EQUILIBRIUM GALLIUM YIELD IN HALIDE-VAPOUR EPITAXY OF GALLIUM OXIDE

STATEMENT

Gallium monochloride and oxygen, diluted in an inert carrier, form solid gallium oxide by

2 GaCl(g) + 3/2 O₂(g) = Ga₂O₃(s) + Cl₂(g).

Let p₀ be the inlet pressure of GaCl, p its equilibrium pressure, o the pressure of O₂ and K the equilibrium constant of the reaction as written. Then

p = (1/2)[√(1 + 4Ap₀) − 1]/A, with A = 2o^(3/2) K,

and the yield, meaning the fraction of inlet gallium that ends in the solid, is

Y = 1 − p/p₀.

Premises
1. The gases are ideal, and the solid is pure, with activity 1.
2. GaCl is dilute: p₀ is small against both the total pressure P and the oxygen pressure, so the total flow and the oxygen pressure are taken as constant.
3. The inlet carries no Cl₂, and GaCl is the sole gaseous gallium species. Problem 6 relaxes this last premise.
4. The gas leaves in equilibrium with the solid at temperature T and pressure P.

Conventions
All pressures are divided by the standard pressure p° of one bar, so p, p₀, o, P, K and A are pure numbers. The Cl₂ pressure is c. The undeposited fraction is u = 1 − Y, and z = Ap₀. Reaction quantities with the sign ° refer to one mole of Ga₂O₃ formed.

PROBLEM 1. Flow balance

Express the outlet pressures through the yield, and find what the dilution premise leaves out.

Solution

Result. With D = 1 − (5/4)(p₀/P)Y and inlet oxygen pressure o₀,

p = p₀(1 − Y)/D
c = (1/2)p₀Y/D
o = (o₀ − (3/4)p₀Y)/D.

Under premise 2 these become p = p₀(1 − Y), c = (p₀ − p)/2 and o = o₀.

Proof. Let f₀ be the inlet molar flow of GaCl, f the total inlet flow and ξ the molar rate at which Ga₂O₃ forms. Each mole of oxide takes up two moles of GaCl, so Y = 2ξ/f₀. The outlet flows are

GaCl: f₀ − 2ξ = f₀(1 − Y)
Cl₂: ξ = f₀Y/2
O₂: inlet flow − (3/2)ξ = inlet flow − (3/4)f₀Y.

By the reaction equation, the amount of gas falls by (2 + 3/2 − 1)ξ = (5/2)ξ per unit time. The total outlet flow is therefore f − (5/2)ξ = fD, because f₀/f = p₀/P. A partial pressure is P times the species flow divided by the total flow, which gives the three expressions.

Since Y ≤ 1, the total flow falls by at most the fraction 5p₀/(4P), and the oxygen flow by at most the fraction 3p₀/(4o₀). Premise 2 sets both fractions to zero. The factor 1/2 in c = (p₀ − p)/2 records that two GaCl molecules release one Cl₂ molecule.

PROBLEM 2. The equilibrium equation

Derive the equation for p and show that it has one physical root.

Solution

Result. Ap² + p − p₀ = 0 with A = 2o^(3/2) K, and one root lies between 0 and p₀.

Proof. At fixed T and P the Gibbs energy is a minimum at equilibrium, so its derivative with respect to the extent of reaction vanishes. An ideal gas has the chemical potential μ = μ° + RT ln(pressure), and the pure solid has μ = μ°. Here the small effect of total pressure on the solid is set to zero as part of premise 1. The condition reads

ΔG° + RT ln[c/(p² o^(3/2))] = 0.

Hence

c/(p² o^(3/2)) = K, with K = exp(−ΔG°/RT).

Insert c = (p₀ − p)/2 from Problem 1:

(p₀ − p)/2 = K o^(3/2) p².

Multiplication by 2 gives p₀ − p = Ap², which is the stated equation.

For p ≥ 0 the function Ap² + p − p₀ increases. It equals −p₀ at p = 0 and Ap₀² at p = p₀. It therefore crosses zero once in this interval. Because the inlet has c = 0, the reaction quotient starts at zero, below K, and the reaction runs toward the solid.

PROBLEM 3. The yield formula and its inverse

Solve for p. Then find the value of z that a required yield demands.

Solution

Result.

p = (1/2)[√(1 + 4Ap₀) − 1]/A = 2p₀/[1 + √(1 + 4Ap₀)]
u = 2/[1 + √(1 + 4z)]
z = Y/(1 − Y)².

Proof. The quadratic formula gives p = (1/2)[−1 ± √(1 + 4Ap₀)]/A. The lower sign makes p negative, so the upper sign holds. Multiply numerator and denominator by √(1 + 4Ap₀) + 1. The numerator becomes 2Ap₀, and cancellation of A leaves the second form of p. It contains no difference of nearly equal numbers when Ap₀ is small. Division by p₀ gives u.

For the inverse, put p = up₀ into p₀ − p = Ap² and divide by p₀:

1 − u = zu².

With u = 1 − Y this is Y = z(1 − Y)², which gives z.

Three required yields show the growth of z:

Y = 0.5: z = 2
Y = 0.9: z = 90
Y = 0.99: z = 9900

The yield thus depends on K, p₀ and o through the single product z = 2p₀ o^(3/2) K.

PROBLEM 4. Limits and control by pressure

Find the yield for small and large z, and the response of u to the two inlet pressures.

Solution

Result. For small z, Y = z − 2z² + terms of order z³. For every z > 0,

1/√z − 1/(2z) < u < 1/√z.

The logarithmic responses, each with the other variables fixed, are

∂ln u/∂ln p₀ = −Y/(1 + Y)
∂ln u/∂ln o = −(3/2)Y/(1 + Y).

Proof. For small z, insert Y = z + bz² into Y = z(1 − Y)². The right side is z − 2z² to second order, which gives the stated expansion.

For the upper bound, zu² = 1 − u < 1, hence u < 1/√z. For the lower bound, write the root as

u = √(1/z + 1/(4z²)) − 1/(2z).

The square root exceeds 1/√z, which proves the bound. The two bounds together show that u√z tends to 1 as z grows.

The plot below shows the undeposited fraction u from Problem 3 and its upper bound 1/√z against z, the only variable on which u depends. For small z nearly all the gallium stays in the gas, and for large z the full result merges with the bound. At z = 1, where the limiting forms u = 1 and u = 1/√z meet, the full result is u = 0.618.

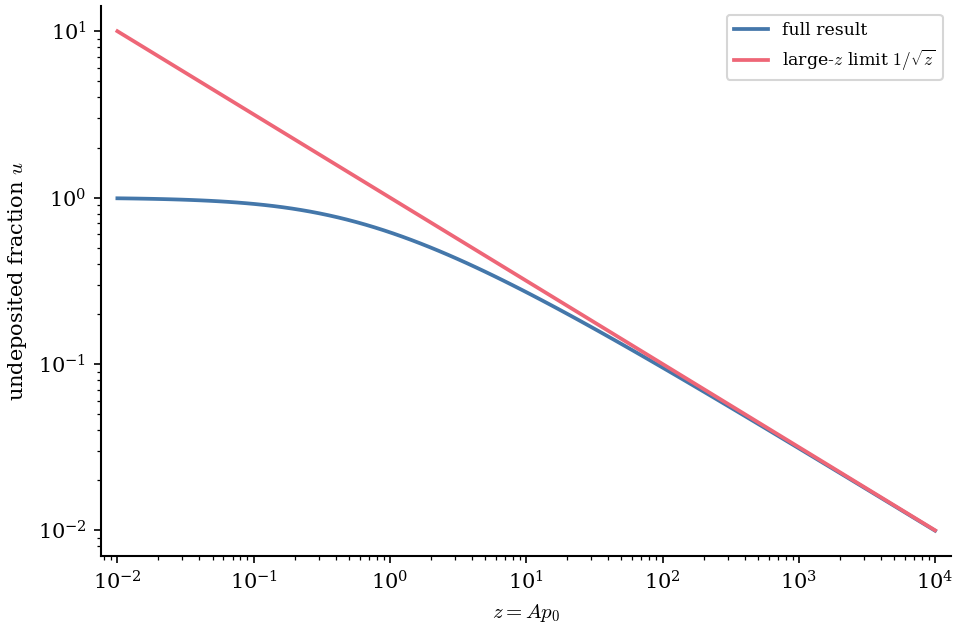

For the responses, differentiate zu² + u = 1:

u² dz + (2zu + 1) du = 0.

Therefore d ln u/d ln z = −zu²/(2zu² + u). Replace zu² by 1 − u = Y and u by 1 − Y. The denominator becomes 2Y + 1 − Y = 1 + Y, so

d ln u/d ln z = −Y/(1 + Y).

Since z is proportional to p₀ and to o^(3/2), the two stated responses follow.

As Y tends to 1, u varies as p₀^(−1/2) and o^(−3/4). The outlet pressure p = up₀ then varies as p₀^(1/2): a fourfold GaCl supply doubles the GaCl that leaves and halves the fraction lost.

PROBLEM 5. Temperature and polymorph

The solid that forms is the α polymorph, and conversion to another polymorph is excluded as a premise. Let its molar Gibbs energy exceed that of a reference polymorph by g. Find how g and the temperature enter the yield.

Solution

Result.

K(α) = K(ref) exp(−g/RT)
∂ln u/∂T = −[Y/(1 + Y)] ΔH°/(RT²) at fixed p₀ and o.

In the limit of large z, the undeposited fractions for the two polymorphs have the ratio

u(α)/u(ref) = exp[g/(2RT)].

Proof. The gases are the same for both solids, so ΔG°(α) = ΔG°(ref) + g. Insertion into K = exp(−ΔG°/RT) gives the first result.

The van 't Hoff equation is d ln K/dT = ΔH°/(RT²). At fixed inlet pressures d ln z = d ln K, and the response from Problem 4 gives the second result. If the reaction is exothermic, ΔH° is negative, and u rises with temperature.

For large z, u tends to 1/√z and is proportional to K^(−1/2). The ratio for the two solids follows from the first result.

If ΔH° is constant between T₁ and T₂, integration in the same limit gives

u(T₂)/u(T₁) = exp[(ΔH°/2R)(1/T₂ − 1/T₁)].

PROBLEM 6. A bound on the effect of gallium trichloride

Now admit the gas reaction GaCl + Cl₂ = GaCl₃ with equilibrium constant K₃. Bound the undeposited gallium by quantities from the formula without trichloride.

Solution

Result. Let u′ be the undeposited fraction with GaCl₃ present. Then

u′ < u(1 + K₃p₀Y/2),

where u and Y are the values from Problem 3. A tolerated loss τ > u is kept if

K₃ ≤ 2(τ/u − 1)/(p₀Y).

Proof. Let primes mark the pressures with trichloride present, and let t′ be the pressure of GaCl₃. Let x₁ be the extent of the oxide reaction and x₂ that of the trichloride reaction, both in pressure units under premise 2. Then

p′ = p₀ − 2x₁ − x₂, c′ = x₁ − x₂, t′ = x₂.

These expressions satisfy the chlorine balance

p′ + 2c′ + 3t′ = p₀.

The oxide equilibrium gives 2c′ = Ap′², and the trichloride equilibrium gives t′ = K₃p′c′ = K₃Ap′³/2. The balance becomes

p′ + Ap′² + (3/2)K₃Ap′³ = p₀.

Without the last term on the left, the root is p. The added term is positive, so p′ < p. It follows that c′ < c and t′ < K₃pc.

The gallium left in the gas is p′ + t′. Therefore

u′ = (p′ + t′)/p₀ < (p + K₃pc)/p₀.

With p = up₀ and c = p₀Y/2, the right side is u(1 + K₃p₀Y/2). Setting this bound no larger than τ and solving for K₃ gives the second result.

PROBLEM 7. Growth of α-gallium oxide at 850 K

A model reactor grows α-Ga₂O₃ at 850 K. The total pressure is P = 1, the inlet GaCl pressure p₀ = 0.001 and the inlet oxygen pressure o₀ = 0.05. The thermochemical data are assumed parameters of the model:

reference polymorph: ΔH° = −940 kJ/mol, ΔS° = −480 J/(mol K)
α polymorph above the reference: g = 15 kJ/mol, independent of temperature
trichloride reaction at 850 K: K₃ = 10¹⁴

(a) Find K, A and the equilibrium yield.
(b) Compare with the full flow balance of Problem 1.
(c) Find the effect of the polymorph and of a rise to 900 K.
(d) Find the loss of gallium when trichloride is admitted.

Solution

Result. Under premises 1 to 4 the model yield is 1 − u with u = 2.75 × 10⁻¹⁴. With trichloride admitted, the undeposited fraction becomes 0.00137, which corresponds to a yield of 99.86 %.

(a) The reaction Gibbs energy for the α solid is

ΔG° = ΔH° + g − TΔS° = −517 kJ/mol.

This gives ln K = 73.2 and K = 5.89 × 10³¹. With o = o₀,

A = 2o^(3/2) K = 1.32 × 10³⁰
z = Ap₀ = 1.32 × 10²⁷.

The formula yields p = 2.75 × 10⁻¹⁷ and hence u = p/p₀ = 2.75 × 10⁻¹⁴. The equilibrium Cl₂ pressure is c = (p₀ − p)/2 = 5.00 × 10⁻⁴.

(b) Problem 1 bounds the fall of the total flow by 0.125 % and that of the oxygen flow by 1.50 %. Put the three full expressions for p, c and o into c = K p² o^(3/2) and solve numerically for the undeposited fraction. It is 1.010 times the value in (a), a change of 0.98 % in u.

(c) For the reference polymorph the same inlet gives u = 9.53 × 10⁻¹⁵. The α solid thus leaves 2.89 times as much gallium in the gas, in agreement with exp[g/(2RT)].

Because g is independent of temperature, it adds to the reaction enthalpy, which for the α solid is −925 kJ/mol. With this enthalpy and ΔS° held constant, the rise from 850 K to 900 K multiplies u by 37.9.

(d) The chlorine balance of Problem 6 gives p′ = 0.9979 p. The trichloride carries the fraction t′/p₀ = 0.00137 of the inlet gallium, more than the monochloride does. The sum is u′ = 0.00137, below the bound u(1 + K₃p₀Y/2) = 0.001377.

For a tolerated loss of τ = 0.01, the criterion of Problem 6 is K₃ ≤ 7.26 × 10¹⁴. The assumed K₃ meets it. In this model the gallium loss is therefore set by the trichloride, and it remains below the tolerated value.